# How many RC stages does a half-space of oxide need?

## The readings

A broad metal film heats a thick model oxide. A reduced-order program replaces the oxide by a chain of parallel RC stages in series. Its stage spacing and the oxide properties it uses are hidden. You can drive it with a heat flux per area $j=j_0e^{st}$, with real $s>0$, and read the film temperature rise $T$ in the response proportional to $e^{st}$.

Define

$$Z(s)=\frac{T}{j},\qquad y(s)=\sqrt{s\,t_0}\;Z(s),$$

with the reference time $t_0=$ 10⁻⁶ s. The following readings are made for this exercise and rounded.

| Reading | Value | Largest rounding error |
|---|---|---|
| largest $y$, called $y_+$ | 0.691 mm² K/W | 0.0005 mm² K/W |
| smallest $y$, called $y_-$ | 0.661 mm² K/W | 0.0005 mm² K/W |
| $s_1$, an upward crossing of a fixed middle level | 2.0 × 10³ s⁻¹ | 50 s⁻¹ |
| $s_2$, the next upward crossing of that level | 8.9 × 10⁴ s⁻¹ | 500 s⁻¹ |

**Your task:** infer the stage spacing and the product of thermal conductivity $\kappa$ and volumetric heat capacity $C$. Then find how many stages a better network needs.

## Step 1: the response without stages

Take heat flow normal to the surface, constant properties, unlimited oxide depth, a film without heat capacity, and no resistance between film and oxide. At depth $d$ the heat equation for the drive $e^{st}$ is

$$\kappa\,\frac{d^2T}{dd^2}=sC\,T .$$

The solution that decays with depth is proportional to $e^{-d\sqrt{sC/\kappa}}$. Its surface flux is $\sqrt{\kappa C s}$ times its surface temperature, so

$$Z(s)=\frac{1}{b\sqrt s},\qquad b=\sqrt{\kappa C}.$$

**Predict:** what would $y(s)$ look like for this half-space?

It would be the constant $\sqrt{t_0}/b$. The difference between $y_+$ and $y_-$ therefore carries information about the stages.

## Step 2: turn the square root into stages

For $s>0$,

$$\frac1{\sqrt s}=\frac2\pi\int_0^\infty\frac{dx}{s+x^2}.$$

Put $x=e^u$, so that $dx=x\,du$, and sample $u$ with a uniform step $h$. The sample points are $x_n=x_*e^{nh}$, where $n$ runs over all integers and $x_*$ fixes the offset. The network response is

$$Z_h(s)=\frac{2h}{\pi b}\sum_n\frac{x_n}{s+x_n^2}.$$

Each term is a parallel RC stage, $R_n/(1+sR_nC_n)$, with values per unit area

$$R_n=\frac{2h}{\pi b\,x_n},\qquad C_n=\frac{\pi b}{2h\,x_n}.$$

The program is assumed to use this rule, and the scanned part of its chain is treated as part of the unlimited sum.

**Predict:** the poles lie at $s=-x_n^2$. How far apart are they in $\ln|s|$?

The square doubles the step, so they are $2h$ apart. The number of stages per decade of $s$ is

$$n_{10}=\frac{\ln 10}{2h}.$$

## Step 3: find the ripple

Let $a=\ln(x_*/\sqrt s)$. Since

$$\frac{\sqrt s\,x_n}{s+x_n^2}=\tfrac12\,\mathrm{sech}(nh+a),$$

the ratio of the network response to the half-space response is

$$b\sqrt s\,Z_h=\frac h\pi\sum_n\mathrm{sech}(nh+a).$$

The Fourier integral needed for Poisson summation is

$$\int_{-\infty}^{\infty}\mathrm{sech}(u)\,e^{-i\omega u}\,du=\pi\,\mathrm{sech}\frac{\pi\omega}{2}.$$

At $\omega=2\pi m/h$, Poisson summation gives

$$b\sqrt s\,Z_h=1+2\sum_{m=1}^{\infty}\mathrm{sech}\!\left(\frac{m\pi^2}{h}\right)\cos\frac{2\pi ma}{h}.$$

**Predict:** if you halve $h$, does the error merely halve?

No. Write $z=\pi^2/h$. The first harmonic has amplitude

$$A=2\,\mathrm{sech}\,z=\frac{4e^{-z}}{1+e^{-2z}},$$

whose leading form for small $h$ is $4e^{-\pi^2/h}$. Halving $h$ squares the exponential factor.

## Step 4: invert the readings

Keep the first harmonic. The extrema are then

$$y_\pm=M(1\pm A),\qquad M=\frac{\sqrt{t_0}}b.$$

**Predict:** which combination of $y_+$ and $y_-$ gives $h$ without knowing the oxide?

The factor $M$ cancels in the ratio of difference to sum:

$$M=\frac{y_++y_-}{2},\qquad A=\frac{y_+-y_-}{y_++y_-},\qquad h=\frac{\pi^2}{\operatorname{arcosh}(2/A)}.$$

The readings give $A=$ 0.0222 and $h=$ 1.90. This corresponds to 0.606 stages per decade.

The mean level gives the oxide product

$$\kappa C=b^2=\frac{t_0}{M^2},$$

which is 2.188 × 10⁶ W J m⁻⁴ K⁻². To separate the factors, take an assumed $C=$ 1.6 × 10⁶ J m⁻³ K⁻¹. The model conductivity is then 1.37 W m⁻¹ K⁻¹.

Now check the omitted harmonics. Because $\mathrm{sech}(mz)\le2e^{-mz}$, together they change $y/M$ by at most

$$4\sum_{m=2}^{\infty}e^{-mz}=\frac{4e^{-2z}}{1-e^{-z}}.$$

At the inferred $h$ this is 1.2 × 10⁻⁴, below the relative rounding error $\delta y/M=$ 7.4 × 10⁻⁴.

## Step 5: carry the errors through

Let $\delta y$ be the largest rounding error of each extremum. The bounds below are first-order bounds for rounding alone. Differentiating $A$ gives

$$dA=\frac{2(y_-\,dy_+-y_+\,dy_-)}{(y_++y_-)^2}.$$

The worst case has opposite errors, so $\delta A=\delta y/M$.

**Predict:** will the relative error of $h$ be larger or smaller than that of $A$?

From $A=2\,\mathrm{sech}\,z$ follows $dA=-A\tanh z\,dz$, and from $h=\pi^2/z$ follows $dh/h=-dz/z$. Hence

$$\frac{\delta h}{h}=\frac{1}{z\tanh z}\,\frac{\delta A}{A}.$$

Here the factor $1/(z\tanh z)$ is 0.193. A relative error of 3.3 % in $A$ becomes 0.64 % in $h$. The logarithm in the inversion compresses the error.

The result is $h=$ 1.900 ± 0.012. The relative error of $n_{10}$ equals that of $h$, because their product is constant.

For the oxide, the worst case has equal errors in both extrema, $\delta M=\delta y$. Thus

$$\frac{\delta(\kappa C)}{\kappa C}=\frac{2\,\delta y}{M},$$

or 0.15 %. With the assumed $C$ held fixed, $\kappa$ has the same relative error.

## Step 6: use the crossings as a check

**Predict:** how can $s_1$ and $s_2$ give $h$ without using the ripple height?

The ripple repeats when $a$ changes by $h$. Since $a$ contains $-\tfrac12\ln s$, its period in $\ln s$ is $2h$. Successive upward crossings of one fixed level are one period apart:

$$h=\frac12\ln\frac{s_2}{s_1},\qquad
\delta h=\frac12\left(\frac{\delta s_1}{s_1}+\frac{\delta s_2}{s_2}\right).$$

This gives $h=$ 1.898 ± 0.015. The two intervals overlap, so the height and the period of the ripple are consistent with one stage spacing.

## Step 7: the logarithmic count

Suppose a relative error $\varepsilon$ is allowed for real $s>0$. Setting the leading ripple $4e^{-\pi^2/h}$ equal to $\varepsilon$ gives $h=\pi^2/\ln(4/\varepsilon)$, and therefore

$$\boxed{\,n_{10}\simeq\frac{\ln10\;\ln(4/\varepsilon)}{2\pi^2}\,}$$

for small $\varepsilon$.

**Predict:** what does a tenfold smaller error cost?

It adds $(\ln10)^2/(2\pi^2)=$ 0.269 stages per decade.

For a guaranteed ripple bound, include all harmonics:

$$2\sum_{m=1}^{\infty}\mathrm{sech}(mz)\le4\sum_{m=1}^{\infty}e^{-mz}=\frac4{e^z-1}.$$

The ripple is at most $\varepsilon_r$ if

$$h=\frac{\pi^2}{\ln(1+4/\varepsilon_r)}.$$

## Step 8: close the two ends

A finite network keeps $x_0,\ldots,x_{N-1}$.

**Predict:** which circuit elements can stand for the missing slow and fast stages?

For a slow stage, $x_n^2\ll s$, replace $x_n/(s+x_n^2)$ by $x_n/s$. For a fast stage, $x_n^2\gg s$, replace it by $1/x_n$. The geometric sums give one series capacitor and one series resistor, per unit area:

$$C_{\rm end}=\frac{\pi b(e^h-1)}{2h\,x_0},\qquad
R_{\rm end}=\frac{2h}{\pi b\,x_{N-1}(e^h-1)}.$$

The error of one slow replacement is

$$\frac{x_n}{s}-\frac{x_n}{s+x_n^2}=\frac{x_n^3}{s(s+x_n^2)}\le\frac{x_n^3}{s^2}.$$

Summed over the missing slow stages and divided by the half-space response, it is at most

$$\frac{2h}{\pi}\,\frac{(x_0/\sqrt s)^3}{e^{3h}-1}.$$

Exchanging $x/\sqrt s$ with $\sqrt s/x$ leaves the stage sum unchanged in form. The fast end therefore obeys the same bound with $\sqrt s/x_{N-1}$ in place of $x_0/\sqrt s$.

Let the total allowed error be $\varepsilon$. Give half to the ripple, $\varepsilon_r=\varepsilon/2$, and a quarter to each end. For a band from $s_{\rm lo}$ to $s_{\rm hi}$, choose $x_0=\rho\sqrt{s_{\rm lo}}$ and $x_{N-1}\ge\sqrt{s_{\rm hi}}/\rho$, with

$$\rho=\left[\frac{\pi\varepsilon(e^{3h}-1)}{8h}\right]^{1/3}.$$

The required number of stages is

$$N=1+\left\lceil\frac{\tfrac12\ln(s_{\rm hi}/s_{\rm lo})+2\ln(1/\rho)}{h}\right\rceil .$$

The first term in the numerator grows with the number of decades. The second is the allowance for the ends and doesn't depend on the bandwidth.

Take $\varepsilon=$ 10⁻³, $s_{\rm lo}=$ 100 s⁻¹ and $s_{\rm hi}=$ 10⁸ s⁻¹. Then $h=$ 1.10, $\rho=$ 0.210, and $N=$ 11 stages suffice, together with the end capacitor and resistor.

Between $s_{\rm lo}$ and $s_{\rm hi}$ the error of the finite network stays within $\pm\varepsilon$, and beyond the band it eventually climbs above $+\varepsilon$ on both sides. The figure shows this relative error of $Z$ against $s$ for the 11 stages with their end elements, together with the first-harmonic ripple of an unlimited chain, both at $h=$ 1.10 and $\rho=$ 0.210. In the middle of the band the two curves coincide, so the error there is the ripple alone; the climb outside comes from the end replacements.

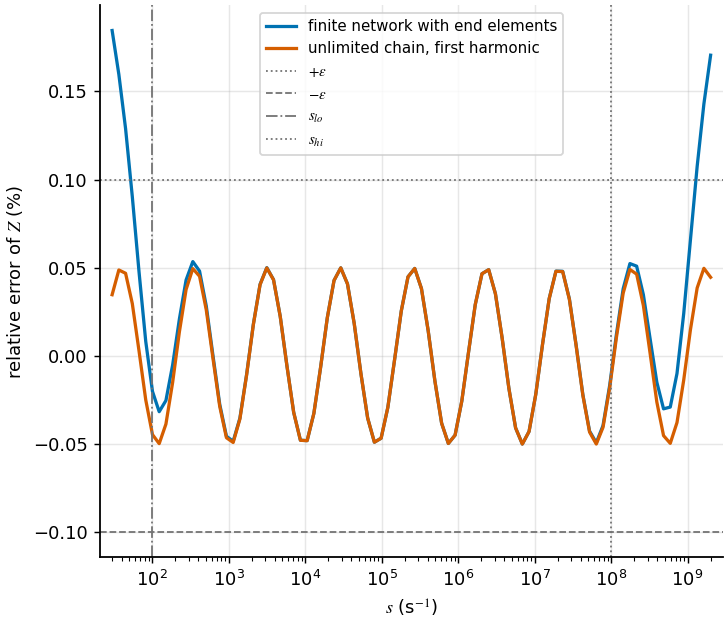

Compared with the inferred network, the stage density rises by a factor of 1.73, while the ripple allowance is smaller than the inferred ripple by a factor of 44. That is the logarithmic law at work: the stage density follows the logarithm of the accuracy.